A model 3×3 cluster has one orbital per site and nearest-neighbour hopping. Seen from its central orbital, it reduces exactly to a chain of three sites with energies $a_0,a_1,a_2$ and couplings $b_1,b_2>0$. The central orbital's Green function at complex energy $z$ is

$$G_{00}=\frac{1}{z-a_0-b_1^2g_1},\qquad g_1=\frac{1}{z-a_1-b_2^2g_2},\qquad g_2=\frac{1}{z-a_2}.$$

Keeping only the first $N$ sites gives $G^{(N)}$. The real part of $z$ stays at 0.05 hartree while the broadening $\eta$ varies.

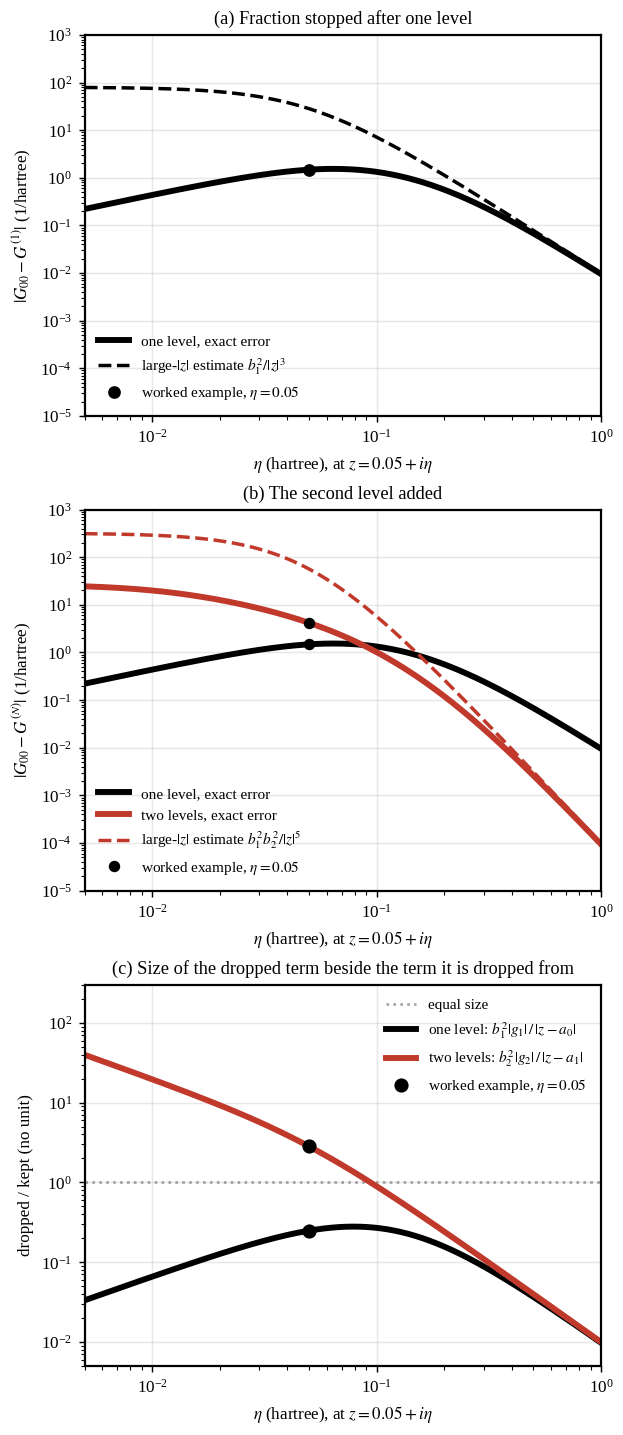

## Exercise

Energies are in hartree. You are told only that $a_0<0.05$. Recover the chain from the curves.

1. Find $b_1$ from the right edge of panel (a).
2. Find $b_2$ from the two solid curves at the right edge of panel (b). For which $\eta$ does keeping the second site reduce the error?
3. In panel (c), what does the left end of the red curve say about $a_1$ and $a_2$? Use the black curve to decide which energy belongs to which site, and find $a_0$.
4. One ambiguity remains. Settle it with the left end of the solid red curve in panel (b). Then explain physically what happens to $G^{(1)}$ as $\eta\to0$.

## Solution

**1. The first coupling.** At the right edge the exact error has joined the estimate $b_1^2/|z|^3$. There $|z|\approx1$ and the error is about $10^{-2}$, so $b_1^2\approx0.01$ and $b_1\approx0.10$.

**2. The second coupling.** At large $|z|$, the two-level error divided by the one-level error is $b_2^2/|z|^2$. The solid curves are two decades apart at the right edge, so $b_2\approx0.10$ as well.

Keeping the second site helps only to the right of the point where the solid curves cross, near $\eta=0.09$. To the left, the longer chain gives the worse answer.

**3. The site energies.** The red ratio in (c) is

$$\frac{b_2^2}{|z-a_1|\,|z-a_2|}.$$

At the left end, halving $\eta$ nearly doubles it. One factor in the denominator is therefore proportional to $\eta$, which places one of the two energies at 0.05, to within a few thousandths. The ratio is about 40 at $\eta=0.005$, so the other factor is

$$\frac{0.01}{40\times0.005}=0.05.$$

The other energy is thus 0 or 0.10. Since the expression is symmetric in $a_1$ and $a_2$, the red curve cannot assign them.

The black curve can. If $a_1$ were 0.05, $g_2$ would stay finite, $g_1$ would approach a nonzero constant, and the black curve would level off on the left. Instead it keeps falling in proportion to $\eta$. This requires $g_2$ to grow as $1/\eta$, so $a_2=0.05$.

The term $b_2^2g_2$ then dominates the denominator of $g_1$, giving $b_1^2|g_1|\approx b_1^2\eta/b_2^2=\eta$. The black ratio becomes $\eta/|z-a_0|$. Its left end reads about 0.033, so

$$|z-a_0|\approx\frac{0.005}{0.033}\approx0.15,\qquad a_0\approx-0.10.$$

**4. The last ambiguity.** As $\eta\to0$, $g_1\to0$ and $G_{00}\to1/0.15=6.7$ hartree$^{-1}$. The two candidates for $a_1$ predict different limits for the two-level fraction:

- $a_1=0$: $G^{(2)}\to1/(0.15-0.01/0.05)=-20$, an error of about 27 hartree$^{-1}$.
- $a_1=0.10$: $G^{(2)}\to1/(0.15+0.01/0.05)=2.9$, an error of about 4 hartree$^{-1}$.

The height at which the solid red curve flattens in (b) selects $a_1=0$.

Meanwhile $G^{(1)}$ becomes exact, although it ignores two coupled sites. Let $x_n$ be the amplitude on site $n$ when site 0 is driven at energy $z$. The last site obeys $(z-a_2)x_2=b_2x_1$. When $z$ reaches $a_2$, the left side vanishes and $x_1$ must be zero. The last site is not idle: its amplitude $x_2=-(b_1/b_2)x_0$ cancels the drive that site 0 exerts on the middle site. With $x_1=0$, nothing returns to site 0, which responds as if it were isolated.

$G^{(2)}$ keeps the middle site but removes the partner that silences it. An added level can therefore do harm until the level that balances it is included too.